# Finite-drain-bias error in split C–V mobility

Split C–V extraction divides a drain current, measured at a drain voltage $V_d>0$, by an inversion charge measured at $V_d=0$. The two measurements refer to different channel charges. This appendix derives the resulting error, first for a general charge law, then for strong inversion, where

$$\mu_{\rm app}=\mu\left[1-\frac{V_d}{2(V_g-V_t)}\right].$$

It then derives corrections and evaluates them for a model InGaAs transistor with an Al₂O₃ gate dielectric.

## 1. Premises and conventions

The transistor is an n-channel device of width $W$ and length $L$. The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$). Voltages are referred to the source. $Q\ge 0$ is the magnitude of the mobile electron charge per unit area, and $I_d>0$ is the current entering the drain. The elementary charge is $q>0$.

1. **Transport.** The current is steady, and there is neither gate leakage nor recombination. The electron quasi-Fermi potential $V(x)$ is uniform across the channel thickness. The mobility $\mu$ is constant along the channel; Section 6 relaxes this.
2. **Contacts.** Source and drain resistances are zero, so $V(0)=0$ and $V(L)=V_d$.
3. **Electrostatics.** The gradual-channel approximation holds: the charge at $x$ is that of a one-dimensional gate stack with the local value of $V$. The channel is a thin layer whose fixed charge does not depend on bias. No electrode other than the gate couples to it, and no traps change their charge.
4. **Charge measurement.** With source and drain both at zero voltage, the gate-to-channel capacitance per area $C_{gc}(V_g)$ is measured slowly enough for the channel to follow. Its integral is
$$Q_0(V_g)=\int_{-\infty}^{V_g}C_{gc}(V')\,dV' .$$

Premise 3 fixes how $Q$ depends on its two voltages. Adding the same constant to the gate voltage and to $V$ shifts all electron energies together and leaves every charge unchanged. The local charge therefore depends on the difference $V_g-V$. At $V=0$ it equals the measured charge, so

$$Q(x)=Q_0\big(V_g-V(x)\big). \tag{1}$$

The apparent mobility is defined by

$$\mu_{\rm app}=\frac{L}{W}\,\frac{I_d}{V_d\,Q_0(V_g)} . \tag{2}$$

## 2. Current and apparent mobility for any charge law

The gradient of the quasi-Fermi potential drives drift and diffusion together. With the stated sign of $I_d$,

$$I_d=W\mu\,Q_0(V_g-V)\,\frac{dV}{dx}. \tag{3}$$

By premise 1, $I_d$ is the same at every $x$. Integrating (3) from source to drain and changing the variable from $x$ to $V$ gives

$$I_d=\frac{W\mu}{L}\int_0^{V_d}Q_0(V_g-V)\,dV . \tag{4}$$

Inserting (4) into (2) yields

$$\frac{\mu_{\rm app}}{\mu}=\frac{\langle Q\rangle_V}{Q_0(V_g)},\qquad
\langle Q\rangle_V=\frac1{V_d}\int_0^{V_d}Q_0(V_g-V)\,dV . \tag{5}$$

The error is thus the ratio of two charges: the mean over channel potential, which carries the current, and the charge at the source end, which the capacitance measurement supplies.

For a smooth charge law, expand about $V=0$:

$$Q_0(V_g-V)=Q_0-C_{gc}V+\tfrac12 C_{gc}'V^2+O(V^3),$$

where $C_{gc}=dQ_0/dV_g$, the prime denotes a further derivative with respect to $V_g$, and all coefficients are taken at $V_g$. The means of $V$ and $V^2$ over the interval from 0 to $V_d$ are $V_d/2$ and $V_d^2/3$. Hence

$$\frac{\mu_{\rm app}}{\mu}=1-\frac{C_{gc}V_d}{2Q_0}+\frac{C_{gc}'V_d^2}{6Q_0}+O(V_d^3). \tag{6}$$

The first-order error contains two quantities that the split C–V measurement already provides, $C_{gc}$ and $Q_0$. It requires no threshold voltage.

## 3. Strong inversion

In strong inversion the charge law is taken as linear over the whole range of local voltages in the channel:

$$Q_0(u)=C\,(u-V_t),\qquad V_g-V_d\le u\le V_g, \tag{7}$$

with constant $C$ and $V_t$. Here $V_t$ is the intercept of the linear charge law. Write $V_{ov}=V_g-V_t$ for the overdrive and take $0<V_d<V_{ov}$, so that the charge is positive along the entire channel. The integral in (4) becomes

$$\int_0^{V_d}C(V_{ov}-V)\,dV=C\left(V_{ov}V_d-\frac{V_d^2}{2}\right).$$

Division by $V_d$ gives the mean charge

$$\langle Q\rangle_V=CV_{ov}-\frac{CV_d}{2}. \tag{8}$$

The mean is lower than the measured charge $CV_{ov}$ by $CV_d/2$. Equation (5) then gives

$$\boxed{\;\mu_{\rm app}=\mu\left[1-\frac{V_d}{2(V_g-V_t)}\right]\;} \tag{9}$$

Within the linear law this holds for every $V_d$ in the stated interval, because no expansion in $V_d$ was made. The capacitance $C$ has cancelled.

Two consequences follow.

- **Drain-voltage limit.** A relative error of magnitude at most $\varepsilon$ requires $V_d\le 2\varepsilon V_{ov}$. The permitted drain voltage shrinks in proportion to the overdrive.
- **Spurious gate dependence.** At fixed $V_d$ and constant $\mu$, the derivative of (9) with respect to $V_g$ is $\mu V_d/(2V_{ov}^2)>0$. The extracted mobility therefore falls toward low overdrive although the true mobility is constant.

### Which mean enters

The mean in (8) is taken over potential, not over position. From (3), $dx=(W\mu/I_d)\,Q\,dV$, so the positional mean is

$$\langle Q\rangle_x=\frac1L\int_0^L Q\,dx=\frac{\int_0^{V_d}Q^2\,dV}{\int_0^{V_d}Q\,dV}.$$

Let $s=V_{ov}-V_d/2$. For the linear law the numerator is $C^2V_d(s^2+V_d^2/12)$ and the denominator is $CV_ds$. Therefore

$$\langle Q\rangle_x=C\left(s+\frac{V_d^2}{12\,s}\right). \tag{10}$$

The two means agree to first order in $V_d$ and differ at second order. The potential gradient is larger where the charge is smaller, and this weighting makes the potential mean the one that determines the current.

### Differential conductance

If the current ratio $I_d/V_d$ in (2) is replaced by the differential conductance $g_d=\partial I_d/\partial V_d$ at the same drain bias, differentiation of (4) gives

$$g_d=\frac{W\mu}{L}\,Q_0(V_g-V_d).$$

For the linear law, the mobility obtained from $g_d$ and $Q_0(V_g)$ is $\mu(1-V_d/V_{ov})$. Its error is twice that of (9).

## 4. Corrections

**Closed formula.** When (7) holds and $V_t$ is known, (9) is inverted:

$$\mu=\frac{\mu_{\rm app}}{1-V_d/(2V_{ov})}. \tag{11}$$

**Midpoint charge.** The charge can instead be read from the same split C–V curve at a gate voltage lowered by $V_d/2$:

$$\mu_{\rm mid}=\frac LW\,\frac{I_d}{V_d\,Q_0(V_g-V_d/2)} . \tag{12}$$

To find its error, set $V=V_d/2+t$ and expand $Q_0$ about $V_g-V_d/2$. Odd powers of $t$ average to zero over the symmetric interval, and the mean of $t^2$ is $V_d^2/12$. Thus

$$\frac{\mu_{\rm mid}}{\mu}=1+\frac{V_d^2}{24}\,\frac{Q_0''}{Q_0}\bigg|_{V_g-V_d/2}+O(V_d^4). \tag{13}$$

The first-order error has vanished. For the linear law $Q_0''$ and all higher derivatives are zero, so $\mu_{\rm mid}=\mu$.

**Two drain voltages.** Equation (9) is linear in $V_d$. Readings at $V_d$ and $V_d/2$, taken at the same $V_g$, therefore give

$$2\mu_{\rm app}(V_d/2)-\mu_{\rm app}(V_d)=\mu . \tag{14}$$

## 5. Charge law of a thin InGaAs channel

A model of the channel shows what $C$ and $V_t$ mean and how temperature modifies the linear law. The electrons occupy one parabolic two-dimensional subband of effective mass $m^*$ and spin degeneracy 2. The shape of the confining well is fixed, so the subband edge $E_1$ follows the interface potential rigidly.

Let $\varphi=k_BT/q$ and $\eta=(E_F-E_1)/k_BT$, where $E_F$ is the local electron quasi-Fermi energy. The density of states per area is $m^*/(\pi\hbar^2)$. Integrating it with the Fermi function gives

$$Q=C_q\varphi\ln(1+e^\eta),\qquad C_q=\frac{q^2m^*}{\pi\hbar^2}. \tag{15}$$

The difference between the channel and gate Fermi energies is $q(V_g-V)$. It consists of a constant $qV_0$, the energy $k_BT\eta$, and the energy $qQ/C_{ox}$ due to the oxide field of the mobile charge:

$$V_g-V=V_0+\varphi\eta+\frac{Q}{C_{ox}}. \tag{16}$$

The constant $V_0$ contains the work-function difference, the fixed charge and the confinement energy.

The identity $\ln(1+e^\eta)=\eta+\ln(1+e^{-\eta})$ turns (15) into $\varphi\eta=Q/C_q-\varphi\ln(1+e^{-\eta})$. Substitution into (16) gives

$$Q=C\left[V_g-V-V_0+\varphi\ln(1+e^{-\eta})\right],\qquad \frac1C=\frac1{C_{ox}}+\frac1{C_q}. \tag{17}$$

As $\eta$ increases, the logarithm tends to zero and the linear law (7) emerges with $V_t=V_0$. Its slope is the series capacitance $C$, which is smaller than $C_{ox}$. Since $C$ cancels from (9), the relative error is unaffected by this reduction.

The general formula (6) needs the differential capacitance. From (15), $dQ=C_q\varphi\,d\eta/(1+e^{-\eta})$. Combining this with the differential of (16) at $V=0$ yields

$$\frac1{C_{gc}}=\frac1{C_{ox}}+\frac{1+e^{-\eta}}{C_q}. \tag{18}$$

The current integral can also be written in closed form. Let subscripts $s$ and $d$ denote the source end ($V=0$) and the drain end ($V=V_d$). At fixed $V_g$, (16) gives $dV=-\varphi\,d\eta-dQ/C_{ox}$. Define

$$\mathcal F_1(\eta)=\int_0^\infty\frac{t\,dt}{1+e^{t-\eta}},\qquad \frac{d\mathcal F_1}{d\eta}=\ln(1+e^\eta).$$

Then

$$\int_0^{V_d}Q\,dV=C_q\varphi^2\left[\mathcal F_1(\eta_s)-\mathcal F_1(\eta_d)\right]+\frac{Q_s^2-Q_d^2}{2C_{ox}}. \tag{19}$$

Equations (5) and (19) give the apparent mobility of this model without assuming a linear charge law.

## 6. Mobility that varies with channel charge

Suppose now that $\mu$ depends on the local charge, and hence on $V_g-V$. The mobility moves inside the integral in (4), and the product $\mu Q_0$ replaces $Q_0$ in the expansion. Relative to the mobility at the source end,

$$\frac{\mu_{\rm app}}{\mu(V_g)}=1-\frac{V_d}{2}\left(\frac{C_{gc}}{Q_0}+\frac{1}{\mu}\frac{d\mu}{dV_g}\right)+O(V_d^2). \tag{20}$$

For $\mu\propto Q^p$ with $p>-2$ and the linear charge law, set $y=V_d/V_{ov}$. Direct integration gives

$$\frac{\mu_{\rm app}}{\mu(V_g)}=\int_0^1(1-yz)^{p+1}dz=\frac{1-(1-y)^{p+2}}{(p+2)\,y}=1-\frac{(p+1)\,y}{2}+O(y^2). \tag{21}$$

A mobility that rises with charge ($p>0$) enlarges the first-order error. Setting $p=0$ recovers (9).

## 7. Numerical illustration

Consider a model transistor with a thin InGaAs channel and an Al₂O₃ dielectric at 300 K. The assumed model parameters are an effective mass of 0.05 electron masses, a dielectric thickness of 5 nm, a relative permittivity of 8 and a constant true mobility of 2000 cm²/(V s). The oxide capacitance follows from $C_{ox}=\epsilon_0\epsilon_r/t_{ox}$. The width-to-length ratio is 10, the overdrive $V_g-V_0$ is 0.2 V, and the drain voltage is 0.05 V.

Solving (15) and (16) at the two channel ends gives $\eta_s=$ 2.23 and $\eta_d=$ 1.60. Equations (4), (5) and (19) then supply the current and the apparent mobility.

| Quantity | Value |
|---|---|
| Capacitance ratio $C_q/C_{ox}$ | 2.36 |
| Measured electron density $Q_0(V_g)/q$ | 1.26 × 10¹² cm⁻² |
| Potential-mean density $\langle Q\rangle_V/q$ | 1.11 × 10¹² cm⁻² |
| Drain current $I_d$ | 1.78 × 10⁻⁴ A |
| Apparent mobility, from (2) | 1763 cm²/(V s) |
| $\mu_{\rm app}/\mu$ from the full model | 0.8814 |
| $\mu_{\rm app}/\mu$ from the strong-inversion formula (9) | 0.8750 |

Formula (9) predicts a mobility deficit of 12.5 percent. The full model gives 11.9 percent. The strong-inversion formula thus slightly overstates the deficit at this overdrive and temperature.

The plot below shows $\mu_{\rm app}/\mu$ from the full model and from formula (9), with $V_t=V_0$, as a function of overdrive at a fixed drain voltage of 0.05 V and a temperature of 300 K. Both curves fall toward low overdrive although the true mobility is constant. Formula (9) falls more steeply, so it overstates the deficit most near threshold, and the two curves approach each other at high overdrive.

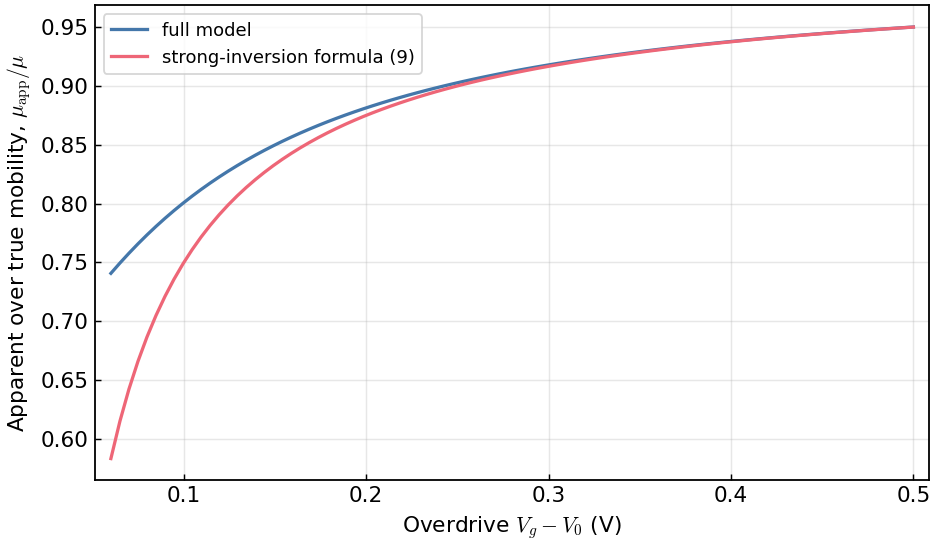

The apparent mobility can now be corrected in three ways:

| Correction | Recovered mobility, cm²/(V s) | Deviation from true value, percent |
|---|---|---|
| Closed formula (11), with $V_t=V_0$ | 2014.5 | 0.73 |
| First-order term of (6), with $C_{gc}$ from (18) | 2002.0 | 0.10 |
| Midpoint charge (12) | 2000.6 | 0.030 |

The midpoint charge comes closest to the true mobility of the model, followed by the first-order correction and the closed formula. If the uncorrected error in (9) is to stay within a fraction 0.01 at the same overdrive, the drain voltage must not exceed 0.00400 V.